Tunnelling-front law for retention of a charge-trapping switch

Model and conventions
- A film fills 0 < x < d. A metal electrode ends at x = 0; no charge passes x = d.
- At t = 0 every trap holds one electron. The trap density n (per volume) is uniform.
- The trap level lies E below the conduction-band edge of the film. The barrier is rectangular.
- Electrode states at the trap energy are empty. Electrons leave by elastic tunnelling to this electrode alone; there is no refilling, thermal emission or hopping between traps.
- κ is the decay constant of the wave amplitude, so probabilities decay with 2κ.
- ln is the natural logarithm; a decade is a factor 10 in time.

PROBLEM 1. One trap
Find κ, and the probability f(x,t) that a trap at depth x is still filled.

Solution
In the barrier, at energy E below the band edge and with effective mass m,

  −(ħ²/2m) ψ″ = −E ψ.

The solution that decays away from the trap falls off as exp(−κ·distance), with

  κ = √(2mE)/ħ.

The escape rate is taken proportional to |ψ|² at the electrode. With a prefactor ν independent of x,

  rate(x) = ν exp(−2κx).

Without refilling, ∂f/∂t = −ν exp(−2κx) f and f(x,0) = 1. Hence

  f(x,t) = exp[−νt exp(−2κx)].

PROBLEM 2. The front
Define the front x_f as the depth where rate × time = 1. Find its position, its speed on a logarithmic time scale, and its width.

Solution
Setting νt exp(−2κx_f) = 1 gives

  x_f(t) = ln(νt)/(2κ),  for νt > 1 and x_f < d.

Here f = 1/e. Shallower traps are emptier, deeper ones fuller. Eliminating νt in favour of x_f,

  f = exp{−exp[−2κ(x − x_f)]}.

Time enters through x_f alone: the profile moves without changing shape. Each decade moves it by

  Δx = ln 10/(2κ).

For the width, solve for the depth at given f:

  x = x_f − ln(−ln f)/(2κ).

Between f = 1/10 and f = 9/10 the distance is

  w = ln[ln 10/ln(10/9)]/(2κ) = 3.08/(2κ).

This is 1.34 times the step Δx. The front is therefore wider than its advance in one decade.

PROBLEM 3. Charge left in the film
Find the areal density N(t) of electrons still trapped, without replacing the front by a sharp edge.

Solution
  N(t) = n ∫₀ᵈ exp[−νt exp(−2κx)] dx.

Put u = νt exp(−2κx), so dx = −du/(2κu). The limits become u = νt at x = 0 and u = t/t_d at x = d, where

  t_d = exp(2κd)/ν

is the time at which x_f = d. With E₁(z) = ∫_z^∞ (e^(−u)/u) du,

  N(t) = (n/2κ) [E₁(t/t_d) − E₁(νt)].

Now take 1/ν ≪ t ≪ t_d. The second term tends to zero. In the first, use E₁(z) = −γ − ln z + O(z), where γ = 0.577 is Euler's constant. Since ln(t_d/t) = 2κ(d − x_f),

  N(t) ≈ n [d − x_f(t) − γ/(2κ)].

A sharp edge that removes the same charge thus lies γ/(2κ) deeper than x_f. This offset does not depend on time.

PROBLEM 4. The decade law and its end
Find the loss per decade, and what happens as the front reaches x = d.

Solution
From z dE₁/dz = −e^(−z),

  −dN/d(ln t) = (n/2κ) [exp(−t/t_d) − exp(−νt)].

For νt ≫ 1 and t ≪ t_d the bracket tends to 1. If the whole decade from t to 10t lies in this window,

  N(t) − N(10t) = n ln 10/(2κ) = n Δx.

The width w drops out because the whole profile shifts by Δx while both its ends lie inside the film.

The law fades as the front nears x = d. With νt ≫ 1, the loss rate per unit of ln t, divided by n/(2κ), is

  t = t_d/10:  0.905
  t = t_d:     0.368

At t_d the charge left is

  N(t_d) = (n/2κ) E₁(1) = 0.219 n/(2κ),

which is 0.0953 of one full decade's loss. Beyond t_d there is no further logarithmic supply: the rate falls as exp(−t/t_d).

PROBLEM 5. Deep traps in Al₂O₃ beside a TiN electrode
The film is modelled as corundum with its c axis along x and thickness d = 8 nm. Assumed trap parameters are E = 1.8 eV, m = 0.4 electron masses, ν = 10¹³ s⁻¹ and n = 10¹⁸ cm⁻³. TiN serves as the electrode of the model.

The state is read at t₁ = 1 s and at t₂ = 3 × 10⁸ s.

(a) Find the front step and the loss per decade.
(b) Find the share of the charge at t₁ that survives to t₂.
(c) How does an error in ν enter?
(d) Does the field of the trapped charge upset the rectangular barrier?

Solution
(a) The decay constant is

  κ = √(2mE)/ħ = 4.35 nm⁻¹.

Hence

  Δx = ln 10/(2κ) = 0.265 nm per decade,
  n Δx = 2.65 × 10¹⁰ cm⁻² per decade.

(b) First check the window. The front would cross the film at

  t_d = exp(2κd)/ν = 1.61 × 10¹⁷ s.

Thus t₂ < t_d/100, while νt₁ > 100. Both readings lie in the logarithmic window.

The front positions and remaining charges are

  t₁:  x_f = 3.44 nm,  N = 4.49 × 10¹¹ cm⁻²
  t₂:  x_f = 5.69 nm,  N = 2.25 × 10¹¹ cm⁻²

with N = n[d − x_f − γ/(2κ)]. The surviving share is

  N(t₂)/N(t₁) = 50.0 %.

The readings are 8.48 decades apart. Multiplying this by n Δx gives the loss directly:

  N(t₁) − N(t₂) = n ln(t₂/t₁)/(2κ) = 2.25 × 10¹¹ cm⁻².

(c) The loss between the readings contains t₂/t₁ but not ν. An error in ν leaves it unchanged as long as both readings stay in the window. The surviving share does change, because N(t₁) contains ν: a tenfold larger ν puts both fronts Δx deeper and lowers both charges by n Δx.

The full N(t) follows the straight line of the logarithmic law through both readings and bends away from it only near t = 1/ν and near t_d. Both curves show the areal density of trapped electrons against time on a logarithmic scale, for d = 8 nm, E = 1.8 eV, m = 0.4 electron masses, ν = 10¹³ s⁻¹ and n = 10¹⁸ cm⁻³. Beyond t_d the full result levels off at zero, while the logarithmic law continues to negative values and no longer applies.

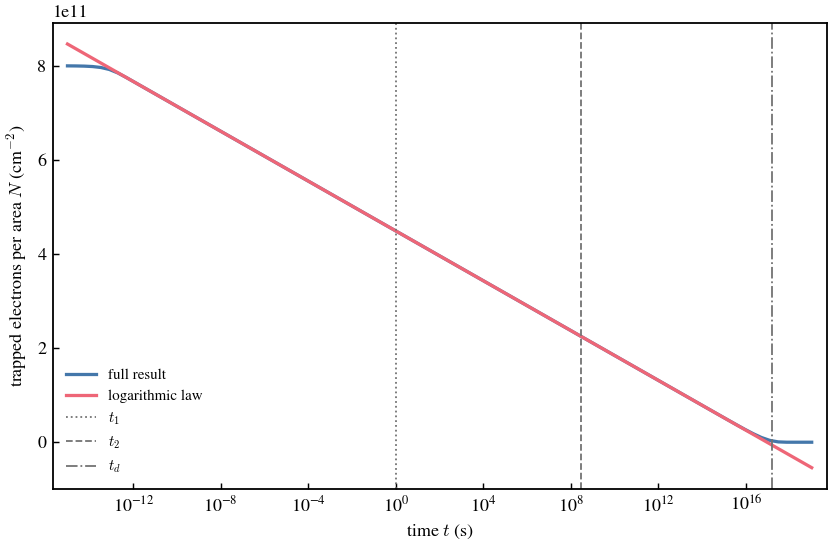

(d) Let the field vanish at x = d, so that all the countercharge sits on the TiN. With q the elementary charge and ε the static dielectric constant along c, the potential energy U of an electron in the fully charged film obeys

  U′(x) = q²n(d − x)/(εε₀),  U(0) = 0.

Its rise across the film is

  U(d) = q²nd²/(2εε₀).

With ε = 11.614 (compiled value, Stokey 2021) this is 49.9 meV. At each x, U′ is proportional to the trapped charge deeper than x. Emptying traps therefore raises U′ nowhere, and the rise across the film never exceeds this value.

An electron tunnelling towards the TiN therefore meets a barrier between E − U(d) and E. The mean κ along its path is lowered by at most the fraction

  1 − √(1 − U(d)/E) = 1.39 %.

Within this model the trapped charge changes κ by less than 2 %.

Result: for 1/ν ≪ t ≪ t_d the front stands at x_f = ln(νt)/(2κ), and the film loses n ln 10/(2κ) electrons per area in each decade.